# Guided crosstalk wave on a dense transducer array

## Model and conventions

Identical transducer cells form an unbounded square lattice of pitch $d$ in the plane $z=0$. A fluid of density $\rho$ and sound speed $c$ fills the half-space $z>0$. The fluid is inviscid and has no mean flow, and its pressure $p$ and velocity $\mathbf v$ obey linear acoustics:

$$\nabla^2p=\frac{1}{c^2}\frac{\partial^2p}{\partial t^2},\qquad \rho\,\frac{\partial\mathbf v}{\partial t}=-\nabla p .$$

The back of each cell is unloaded and the substrate between the cells is rigid, so the cells interact through the fluid alone. The surface displacement $\zeta$ is positive toward the fluid. Fields vary as $e^{-i\omega t}$ with $\omega>0$, amplitudes are peak values, and $k=\omega/c$. The time average of the product of two fields with complex amplitudes $A$ and $B$ is $\tfrac12\mathrm{Re}(AB^*)$.

## Problem 1. From one cell to mass and stiffness per area

Each cell is a thin clamped circular plate of radius $a<d/2$, bending stiffness $D$ and mass per area $\mu$, free of in-plane stress. Its motion is restricted to the single shape

$$\zeta=u\,\phi(r),\qquad \phi=\left(1-\frac{r^2}{a^2}\right)^2,$$

where $u$ is the displacement of the centre. A voltage $V$ on a central electrode of radius $a/\sqrt2$ makes the piezoelectric layer exert a uniform, isotropic bending moment $gV$ per length under that electrode. All electrode voltages are prescribed, with $V=0$ on idle cells, so $D$ is the short-circuit stiffness.

Find the equation of motion for $w$, the displacement averaged over the cell area $d^2$.

**Solution.** The Laplacian of the shape is $\nabla^2\phi=(16r^2/a^2-8)/a^2$. Integration over the plate gives

$$\int\phi\,dA=\frac{\pi a^2}{3},\qquad \int\phi^2dA=\frac{\pi a^2}{5},\qquad \int(\nabla^2\phi)^2dA=\frac{64\pi}{3a^2}.$$

With the fill factor $\chi=\pi a^2/d^2$, the first integral gives $w=\chi u/3$.

The kinetic energy of a cell is $\tfrac12\mu\dot u^2\int\phi^2dA$, and the bending energy of a clamped plate is $\tfrac12Du^2\int(\nabla^2\phi)^2dA$. Substituting $u=3w/\chi$ and dividing by $d^2$ turns these into $\tfrac12M_p\dot w^2$ and $\tfrac12Kw^2$, with

$$M_p=\frac{9\mu}{5\chi},\qquad K=\frac{192D}{\chi a^4}. \tag{1}$$

The polarity is chosen so that a positive voltage pushes the plate into the fluid. The piezoelectric moment then does the work $-gVu\int\nabla^2\phi\,dA$, integrated over the electrode, which equals $2\pi gVu$. Per cell area this is $sw$, with the equivalent drive pressure

$$s=\frac{6gV}{a^2}. \tag{2}$$

The fluid does the work $-u\int p\,\phi\,dA$. Per cell area this is $-\bar p\,w$, where $\bar p=\int p\,\phi\,dA\big/\int\phi\,dA$ is the surface pressure weighted with the plate shape. Lagrange's equation gives

$$M_p\ddot w+Kw=s-\bar p. \tag{3}$$

## Problem 2. The fluid load on a travelling ripple

The surface moves as $\zeta=We^{i\xi x}$ with a real wavenumber $\xi$. Find the pressure for $|\xi|>k$ and for $|\xi|<k$, with no sound arriving from $z=+\infty$.

**Solution.** The field $p=Pe^{i\xi x-\Gamma z}$ satisfies the wave equation if $\Gamma^2=\xi^2-k^2$. The root is chosen so that the field decays or travels away from the surface:

$$\Gamma(\xi)=\begin{cases}\sqrt{\xi^2-k^2}, & |\xi|>k,\\ -ik_z,\quad k_z=\sqrt{k^2-\xi^2}, & |\xi|<k.\end{cases}$$

The fluid follows the normal motion of the surface, so the $z$ component of the momentum equation at $z=0$ reads $\rho\omega^2\zeta=\partial p/\partial z$. Hence

$$P=-\frac{\rho\omega^2}{\Gamma(\xi)}\,W. \tag{4}$$

For $|\xi|<k$, this is $P=(\rho\omega/k_z)(-i\omega W)$. The pressure is in phase with the surface velocity $-i\omega W$, and the surface radiates power.

For $|\xi|>k$, the pressure is in quadrature with the velocity, and no mean power leaves the surface. The force per area on the surface is $-P=(\rho/\Gamma)\,\omega^2W$, which is the inertial reaction of a mass $\rho/\Gamma$ per area. A ripple shorter than the acoustic wavelength therefore carries along the mass of a fluid layer of thickness $1/\Gamma$.

## Problem 3. The dense array as a locally reacting surface

The cell centred at $x_j$ has the mean displacement $we^{i\xi x_j}$ and the drive $se^{i\xi x_j}$, with $x$ along a lattice axis. Find the relation between $w$ and $s$. Then reduce it for a dense array, defined by $|\xi|d\ll1$ and $kd\ll1$.

**Solution.** The surface displacement is a periodic pattern multiplied by $e^{i\xi x}$. Its Fourier series contains the in-plane wave vectors $\mathbf Q=\xi\hat{\mathbf x}+\mathbf G$, where $\mathbf G=(2\pi/d)(m,n)$ with integers $m$ and $n$. The harmonic $\mathbf Q$ has the amplitude $wS(Q)$, where $Q=|\mathbf Q|$ and Sonine's integral for the Bessel functions $J_\nu$ gives

$$S(Q)=\frac{\int\phi\,J_0(Qr)\,dA}{\int\phi\,dA}=\frac{48\,J_3(Qa)}{(Qa)^3},\qquad S(0)=1.$$

The fluid is isotropic, so (4) applies to each harmonic and gives it the pressure $-\rho\omega^2wS(Q)/\Gamma(Q)$. Forming the weighted pressure $\bar p$ multiplies each harmonic by $S(Q)$ once more. Equation (3) becomes the lattice equation

$$\left[K-M_p\omega^2-\rho\omega^2\sum_{\mathbf G}\frac{S^2(Q)}{\Gamma(Q)}\right]w=s. \tag{5}$$

In a dense array, the term $\mathbf G=0$ has $S\to1$. In every other term $Q\to G=|\mathbf G|$ and $\Gamma\to G$, because $G\ge2\pi/d$. These terms then depend on neither $\xi$ nor $\omega$, and they add a constant near-field mass $M_n$ to the plate mass:

$$M=M_p+M_n,\qquad M_n=\rho\sum_{\mathbf G\ne0}\frac{S^2(G)}{G}. \tag{6}$$

What remains is the long-wave model

$$Z(\xi)\,w=s,\qquad Z(\xi)=K-M\omega^2-\frac{\rho\omega^2}{\Gamma(\xi)}. \tag{7}$$

By (4), this is the equation $M\ddot w+Kw=s-p$ of a smooth surface under the long-wave pressure $p$. It contains no derivative along the surface: the motion at a point is set by the drive and the pressure at that point. This property defines a **locally reacting surface**. Problems 4 to 7 use this model, and their results apply to the lattice under the dense-array conditions.

## Problem 4. The bound wave

A bound wave is a solution without drive that has a real wavenumber $q>0$ and a pressure that decays with $z$. Find its dispersion relation and the frequencies at which it exists.

**Solution.** With $s=0$ and $w\ne0$, equation (7) requires $Z(q)=0$. Write $\kappa=\Gamma(q)$ for the decay constant, which has to be real and positive. Then

$$K-M\omega^2=\frac{\rho\omega^2}{\kappa}.$$

The right side is positive, so a solution requires $K>M\omega^2$. Conversely, each frequency that meets this condition gives one positive $\kappa$. With $q^2=k^2+\kappa^2$, the result is

$$\kappa=\frac{\rho\omega^2}{K-M\omega^2},\qquad \boxed{\,q^2=\frac{\omega^2}{c^2}+\left[\frac{\rho\omega^2}{K-M\omega^2}\right]^2\,} \tag{8}$$

and the bound wave exists if and only if

$$0<\omega<\omega_0=\sqrt{K/M}.$$

Below $\omega_0$ the surface acts as a net spring, which balances the inertia of the fluid layer. Above $\omega_0$ the boxed formula still returns a real $q$, because squaring removes the sign of $\kappa$. That root has $\kappa<0$, so its pressure grows with $z$ and it is not a bound wave.

The phase velocity $v_p=\omega/q$ follows from (8):

$$v_p=\frac{c}{\sqrt{1+(\kappa/k)^2}},\qquad \frac{\kappa}{k}=\frac{\rho c\,\omega}{K-M\omega^2}. \tag{9}$$

The ratio $\kappa/k$ rises monotonically from zero to infinity as $\omega$ goes from zero to $\omega_0$, so $v_p$ falls from $c$ to zero. The two ends of this range have simple forms:

- As $\omega\to0$, $v_p\approx c\,[1-\tfrac12(\rho c\omega/K)^2]$, and the decay depth $1/\kappa\approx K/(\rho\omega^2)$ diverges. The wave tends to plane sound travelling along the surface.
- For $\kappa\gg k$, $q\approx\kappa$ and $\omega^2\approx K/(M+\rho/q)$. The wave is the cell resonance loaded by a fluid layer of thickness $1/q$.

## Problem 5. Power and group velocity

Find the group velocity $v_g$ of the bound wave. Show that it equals the power carried per unit width divided by the energy stored per unit area.

**Solution.** Let $\Omega=\omega/\omega_0$. Differentiating (8) gives

$$\frac{d\kappa}{d\omega}=\frac{2\kappa}{\omega(1-\Omega^2)},\qquad q\,\frac{dq}{d\omega}=\frac{k^2}{\omega}+\kappa\,\frac{d\kappa}{d\omega}.$$

Therefore

$$v_g=\frac{d\omega}{dq}=\frac{\omega q}{k^2+2\kappa^2/(1-\Omega^2)}. \tag{10}$$

The denominator exceeds $k^2+\kappa^2=q^2$, so $v_g<v_p<c$. The envelope of a narrow-band burst, which travels at $v_g$, arrives later than sound that covers the same distance in the free fluid.

A locally reacting surface transmits no force along itself, so the power flows in the fluid. The velocity components there are $v_x=qp/(\rho\omega)$ and $v_z=i\kappa p/(\rho\omega)$. With the surface pressure amplitude $P$, the power per unit width is

$$\Pi=\int_0^\infty\frac{q|P|^2}{2\rho\omega}\,e^{-2\kappa z}dz=\frac{q|P|^2}{4\rho\omega\kappa}. \tag{11}$$

The mean energy density of the fluid is $\tfrac14\rho(|v_x|^2+|v_z|^2)+|p|^2/(4\rho c^2)$. Integrating it over $z$ and adding the energy of the surface gives

$$E=\frac{(q^2+\kappa^2+k^2)|P|^2}{8\rho\omega^2\kappa}+\frac14(K+M\omega^2)|w|^2 .$$

Equation (4) gives $|w|=\kappa|P|/(\rho\omega^2)$, and (8) gives $K+M\omega^2=(\rho\omega^2/\kappa)(1+\Omega^2)/(1-\Omega^2)$. With these substitutions,

$$E=\frac{|P|^2}{4\rho\omega^2\kappa}\left[k^2+\frac{2\kappa^2}{1-\Omega^2}\right].$$

The ratio $\Pi/E$ is the right side of (10).

## Problem 6. Attenuation by cell damping

Each cell now has a damping force $-b\dot w$ per area, with $\omega b\ll K-M\omega^2$. Find the amplitude attenuation constant $\alpha$ to first order in $b$.

**Solution.** Damping replaces $K-M\omega^2$ by $K-M\omega^2-i\omega b$. To first order, (8) then changes $\kappa$ by $\delta\kappa=ib\kappa^2/(\rho\omega)$. At fixed frequency $q\,\delta q=\kappa\,\delta\kappa$, so $\delta q=i\alpha$ with

$$\alpha=\frac{b\,\kappa^3}{\rho\,\omega\,q}. \tag{12}$$

The wave that travels toward $+x$ decays as $e^{-\alpha x}$. The energy balance gives the same constant: the dissipated power per area, $\tfrac12b\omega^2|w|^2$, equals the loss of guided power per length, $2\alpha\Pi$, and inserting (11) returns (12).

## Problem 7. The wave launched by one row

One row of cells along the $y$ axis is driven with the pressure $s$ at a frequency below $\omega_0$, and all other cells are idle. Represent the row by the line force $F\delta(x)$ with $F=sd$. In the limit $b\to0$, find the amplitude of the guided wave and its share of the emitted power.

**Solution.** The line force has the Fourier transform $F$ at every $\xi$, so (7) gives

$$w(x)=\frac{F}{2\pi}\int_{-\infty}^{\infty}\frac{e^{i\xi x}}{Z(\xi)}\,d\xi .$$

The integrand has poles at $\xi=\pm q$. By Problem 6, a small damping moves the pole at $+q$ into the upper half-plane and the pole at $-q$ into the lower one. For $x>0$ the contour is closed above, where it encloses the pole at $+q$ and runs around the branch cut that starts at $\xi=k$. The cut gives the unbound sound field, and the pole gives the guided wave.

The derivative of $Z$ at the pole is $Z'(q)=\rho\omega^2q/\kappa^3$. The residue theorem and the symmetry in $x$ give the guided displacement, and (4) gives its surface pressure:

$$w_g(x)=\frac{iF\kappa^3}{\rho\omega^2q}\,e^{iq|x|},\qquad |P|=\frac{F\kappa^2}{q}. \tag{13}$$

This wave moves the idle cells with an amplitude that, without damping, does not fall with distance from the row. It is the guided crosstalk. By (11), the two directions together carry the following power per length of row:

$$\Pi_g=\frac{F^2\kappa^3}{2\rho\omega q}. \tag{14}$$

The radiated power comes from the components with $|\xi|<k$. Equations (4), (7) and (8) give their pressure spectrum as $|\hat p|^2=F^2\kappa^2/(k_z^2+\kappa^2)$. A plane wave of unit pressure amplitude carries the normal intensity $k_z/(2\rho\omega)$, so Parseval's theorem gives

$$\Pi_r=\frac{F^2\kappa^2}{4\pi\rho\omega}\int_{-k}^{k}\frac{k_z\,d\xi}{k_z^2+\kappa^2}.$$

The substitution $\xi=k\sin\theta$ turns the integral into

$$\int_{-\pi/2}^{\pi/2}\left(1-\frac{\kappa^2}{k^2\cos^2\theta+\kappa^2}\right)d\theta=\pi\left(1-\frac{\kappa}{q}\right).$$

The radiated power and the guided share $\eta$ are therefore

$$\Pi_r=\frac{F^2\kappa^2}{4\rho\omega}\left(1-\frac{\kappa}{q}\right),\qquad \eta=\frac{\Pi_g}{\Pi_g+\Pi_r}=\frac{2\kappa}{q+\kappa}. \tag{15}$$

The share increases with $\kappa/k$. By (9), it rises with frequency, and at a fixed frequency and mass it falls when $K$ is raised.

## Problem 8. An aluminium nitride array in a fluorinated liquid

A model of a piezoelectric aluminium nitride array in a fluorinated liquid has the parameters below. All of them are assumed, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Plate radius $a$ | 50 µm |
| Pitch $d$ | 110 µm |
| Bending stiffness $D$ of the layer stack | 10⁻⁷ N m |
| Mass per area $\mu$ of the layer stack | 0.005 kg/m² |
| Piezoelectric moment coefficient $g$ | 5 × 10⁻⁷ N/V |
| Damping coefficient $b$ | 3 × 10⁴ Pa s/m |
| Liquid density $\rho$ | 1800 kg/m³ |
| Sound speed $c$ of the liquid | 700 m/s |

(a) Find $K$, $M$ and the limiting frequency $f_0=\omega_0/2\pi$.

(b) Evaluate the bound wave at the frequencies $f=\omega/2\pi$ of 0.2, 0.4 and 0.6 MHz. Compare the wavenumber at the highest of these with that of the lattice equation.

(c) One row is driven at 0.6 MHz with an amplitude of 1 V. Find the delay and the amplitude of the guided crosstalk 32 pitches away.

(d) Find how the guided and radiated powers at this frequency change when $D$ is multiplied by 4 and the other parameters are held fixed.

**Solution.**

**(a)** The fill factor is $\chi$ = 0.649. Equation (1) gives $K$ = 4.73 × 10¹² Pa/m and $M_p$ = 0.0139 kg/m², so the plate resonates in vacuum at 2.94 MHz.

The sum (6), taken over $|m|,|n|\le4$, gives $M_n$ = 0.0519 kg/m², which is larger than the plate's own contribution. The total is $M$ = 0.0658 kg/m², and the long-wave model has a bound wave below $f_0$ = 1.35 MHz.

**(b)** Equations (8), (9), (10) and (15) give the following values.

| $f$ (MHz) | $qd$ | Depth $1/\kappa$ (µm) | $v_p$ (m/s) | $v_g$ (m/s) | Guided share $\eta$ |
|---|---|---|---|---|---|
| 0.2 | 0.209 | 1630 | 662 | 597 | 0.49 |
| 0.4 | 0.490 | 380 | 564 | 398 | 0.74 |
| 0.6 | 0.949 | 148 | 437 | 229 | 0.88 |

In the last row $qd$ is close to 1, whereas the reduction to (7) took $qd\ll1$. Setting the bracket of the lattice equation (5) to zero, with the same range of $m$ and $n$, gives $qd$ = 0.941. The long-wave value differs from this by 0.85 %.

Equation (8) reaches $qd=\pi$, where neighbouring rows move in antiphase, at 0.954 MHz. The interval from there to $f_0$, which contains the divergence of $q$, lies outside the dense-array premise.

The dispersion relation (8) joins the two limits found in Problem 4, as the plot of $f$ against $qd$ shows for this liquid with $K$ = 4.73 × 10¹² Pa/m and $M$ = 0.0658 kg/m². The bound wave follows free sound, $\omega=cq$, at small $qd$ and bends over toward the loaded cell resonance, $\omega^2=K/(M+\rho/q)$, staying below both. The three rows of the table, marked as points, span this crossover, over which the slope of the curve, and with it $v_g$, falls.

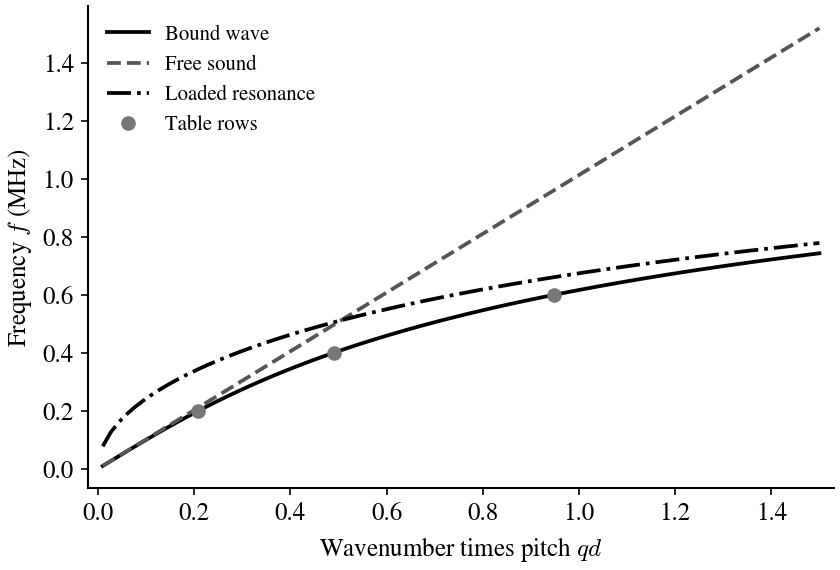

**(c)** The distance is $L$ = 3.52 mm. The envelope of a narrow-band guided burst needs $L/v_g$ = 15.4 µs to cover it, against $L/c$ = 5.03 µs for sound in the free liquid.

Equation (2) gives the drive pressure $s$ = 1200 Pa, so $F$ = 0.132 N/m. By (13), the row launches a guided wave with a surface pressure amplitude of 694 Pa and a mean displacement amplitude $|w_g|$ = 0.183 nm.

The damping ratio $\omega b/(K-M\omega^2)$ is 0.030, which meets the premise of Problem 6. Equation (12) gives the decay length $1/\alpha$ = 6.38 mm and a loss of 4.8 dB over the distance $L$. With the launch amplitude of the lossless surface, the guided wave moves the centre of an idle plate at that distance with the amplitude $3|w_g|e^{-\alpha L}/\chi$ = 0.487 nm.

**(d)** By (1), (2) and (6), the change multiplies $K$ by 4 and leaves $M$ and $F$ as they were. The decay depth grows from 148 µm to 703 µm, and the phase velocity rises from 437 m/s to 677 m/s.

By (14), the guided power falls by a factor of 69. By (15), the radiated power falls by the smaller factor of 6.6. The stiffer array thus emits less sound per volt squared, and the share of its emitted power that goes into guided crosstalk drops from 0.88 to 0.41.